Response of the Ni-enhanced Fe K line in a thick alloy

Question

A thick Ni–Fe alloy is irradiated with X-rays of energy E₀. The Fe K line is excited directly, with primary intensity P, and by Ni K photons created in the sample, with secondary intensity S. In the reference state the Ni mass fraction is 0.8, E₀ = 20 keV, and the incidence and take-off angles, measured from the surface, are ψ₁ = ψ₂ = 45°. Predict the sign and size of the change in R = S/P when, one at a time,

(A) the Ni fraction is lowered to 0.5;
(B) a third element is added to a mass fraction x = 0.2, at a fixed ratio of Ni to Fe;
(C) E₀ is changed to 40, 10 or 8 keV;
(D) ψ₁ or ψ₂ is lowered to 5°;
(E) the density is lowered at fixed composition.

Premises

The sample is flat, homogeneous and semi-infinite. Photons travel in straight lines and are removed by photoabsorption alone. Each of the two elements emits one K line, isotropically; other emission and excitation by electrons are left out. The detector subtends a small solid angle Ω and views the whole emitting area.

The index i denotes Fe and j denotes Ni. Element k has mass fraction Cₖ, mass photoabsorption coefficient τₖ(E) and line energy Eₖ, and the alloy has μ(E) = ΣCₖτₖ(E). The yield gₖ is the number of line photons per absorption in element k, taken constant above its K edge and zero below. The Ni line lies between the two edges and the Fe line below both, so the chain of K fluorescence ends with the secondary step. Depth z is mass per area, and

a = μ(E₀)/sin ψ₁,  b = μ(Eᵢ)/sin ψ₂,  m = μ(Eⱼ).

The enhancement ratio

Per incident photon, element k absorbs Cₖτₖ(E₀) exp(−az) dz/sin ψ₁ photons in the layer dz. An Fe photon heading for the detector escapes with probability exp(−bz). Integration over depth gives

P = (Ω/4π) gᵢCᵢτᵢ(E₀)/[(a + b) sin ψ₁].  (1)

Let t be the magnitude of the direction cosine of a Ni photon to the surface normal. The interval dt has probability dt/2 in each hemisphere. A photon created at z is therefore absorbed by Fe in a layer dz′, at distance w = |z − z′|, with probability ½Cᵢτᵢ(Eⱼ)G(w) dz′, where

G(w) = ∫₀¹ exp(−mw/t) dt/t.

Summing over both depths,

S = (Ω/4π) gᵢ [gⱼCⱼτⱼ(E₀)/sin ψ₁] ½Cᵢτᵢ(Eⱼ) ∫₀^∞∫₀^∞ exp(−az − bz′) G(w) dz dz′.

Take the smaller depth and w as variables. The smaller depth integrates to 1/(a + b). If the Ni photon travels upward, the incident beam has had to penetrate the extra distance w, which leaves a factor exp(−aw). If it travels downward, the Fe photon must climb back through w, which leaves exp(−bw). Integrating over w and then t gives the two contributions

L↑ = ∫₀¹ dt/(m + at) = ln(1 + a/m)/a,
L↓ = ∫₀¹ dt/(m + bt) = ln(1 + b/m)/b.  (2)

Division by (1) yields

R = ½ Cⱼ gⱼ τᵢ(Eⱼ) [τⱼ(E₀)/τᵢ(E₀)] L,  L = L↑ + L↓.  (3)

The model alloy

All numbers refer to a model Ni–Fe alloy with assumed parameters. The assumed K edges are 7.1 keV for Fe and 8.3 keV for Ni, the lines are at 6.4 and 7.5 keV, and gⱼ = 0.35. Above its edge each element has τₖ = Aₖ(E*/E)³, with E* = 10 keV and assumed values Aᵢ = 170 cm²/g and Aⱼ = 210 cm²/g. Below the edge this expression is divided by an assumed jump ratio of 8.

In the reference state a = 35.7, b = 136 and m = 130 cm²/g. Equation (3) gives R = 0.838, of which upward photons supply 56.4%.

Prediction by reasoning

Three properties follow from (2). First, L falls when any of a, b and m rises, and multiplying all three by one factor divides L by that factor. Second, differentiation gives

d ln L = −α d ln a − β d ln b − γ d ln m,  (4)

α = [L↑ − 1/(m + a)]/L,  β = [L↓ − 1/(m + b)]/L,  γ = 1 − α − β.

In the reference state α = 0.063, β = 0.125 and γ = 0.812, so the absorption of the Ni line carries more weight than the other two coefficients together. Third, the integrand 1/(m + at) is decreasing and convex in t, so

1/(m + a/2) < L↑ < 1/m,  (5)

and likewise for L↓ with b. We use (4), to first order in the logarithms, for changes of composition, and (5) for changes of energy and angle.

(A) Less Ni. In the binary alloy m + at = CⱼDⱼ + (1 − Cⱼ)Dᵢ, where Dₖ = τₖ(Eⱼ) + tτₖ(E₀)/sin ψ₁ is positive. The derivative of Cⱼ/(m + at) with respect to Cⱼ is Dᵢ/(m + at)², which is positive, and the same argument holds for the term in b. Hence R falls when Ni is removed. The fall is steeper than proportional here, because more Fe atoms compete for fewer Ni photons: Cⱼ is multiplied by 0.625 and m by 1.78, while a and b are multiplied by 0.941. Equations (3) and (4) predict a change of -60.5%.

(B) A third element. Let the additive X emit nothing and have no edge in the energy range, with τₓ = Aₓ(E*/E)³ and an assumed Aₓ = 30 cm²/g. Then Cⱼ becomes (1 − x)Cⱼ and μ becomes (1 − x)[μ + xτₓ/(1 − x)]. By the scaling property the factor 1 − x cancels from R, so a transparent additive would change nothing. An absorbing one lowers R through the extra term in the bracket. That term raises a, b and m by 3.7%, 29.7% and 13.6%, and (4) predicts a change of -12.9%.

(C) Incident energy. Above both edges the model ratio τⱼ(E₀)/τᵢ(E₀) is constant, so E₀ acts through a ∝ E₀⁻³ alone. Doubling E₀ divides a by 8 and raises R. Since L↑ cannot exceed 1/m, no increase of E₀ can gain more than 7.4%. Halving E₀ multiplies a by 8 and lowers R, by at most 25.9% according to (5). At 8 keV the beam ionises the K shell of Fe but not that of Ni, so gⱼ = 0 and R vanishes.

(D) Angles. Lowering either angle multiplies the corresponding coefficient by 8.11 and lowers R. A smaller ψ₁ suppresses L↑ and should act almost like halving E₀, which changes a by nearly the same factor; (5) limits the loss to 26.2%. A smaller ψ₂ suppresses L↓, with a loss of at most 31.5%. Each angle leaves the other term untouched, so lowering one angle cannot remove the enhancement.

(E) Density. Equation (3) contains mass fractions and mass coefficients but no density. All absorption lengths stretch by the same factor, the sample remains semi-infinite, and R is unchanged.

Calculation

The table evaluates (3) for each altered state. Changes are percentages of the reference value R = 0.838.

Altered condition | Predicted change | R | Calculated change
(A) Cⱼ = 0.5 | about -60.5 | 0.324 | -61.3
(B) x = 0.2 | about -12.9 | 0.730 | -13.0
(C) E₀ = 40 keV | 0 to +7.4 | 0.892 | +6.3
(C) E₀ = 10 keV | -25.9 to 0 | 0.649 | -22.6
(C) E₀ = 8 keV | complete loss | 0 | complete loss
(D) ψ₁ = 5° | -26.2 to 0 | 0.647 | -22.8
(D) ψ₂ = 5° | -31.5 to 0 | 0.614 | -26.7
(E) lower density | 0 | 0.838 | 0

Every sign is as predicted, the bounds are respected, and the two estimates from (4) lie within one percentage point of the calculated changes.

The enhancement ratio R from (3) is plotted with its upward and downward parts against E₀, starting at the Ni K edge at 8.3 keV, for Cⱼ = 0.8 and ψ₁ = ψ₂ = 45°. The downward part does not depend on E₀, whereas the upward part grows as a falls and overtakes it at 12.8 keV, where a = b. At high energy L↑ approaches 1/m and R levels off toward 0.901, so doubling E₀ from 20 keV gains much less than halving it loses.

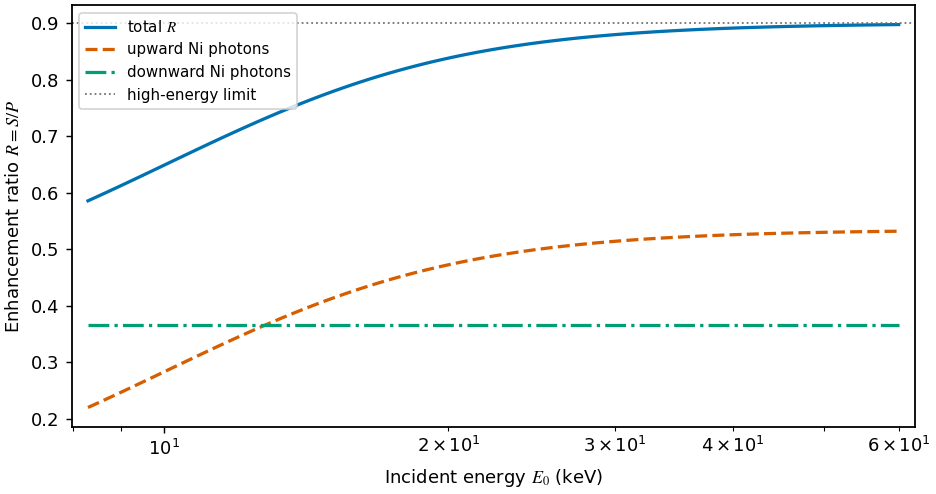

The detected Fe intensity is P(1 + R), so its response also involves (1). In case (A) the Fe fraction is multiplied by 2.50 and P by 2.66, but the loss of enhancement holds the total to a factor of 1.91: the signal grows less than in proportion to the Fe content. Doubling E₀ raises R, yet it multiplies P per incident photon by 0.153 and S by 0.162. The ratio rises there because the secondary intensity falls less than the primary one.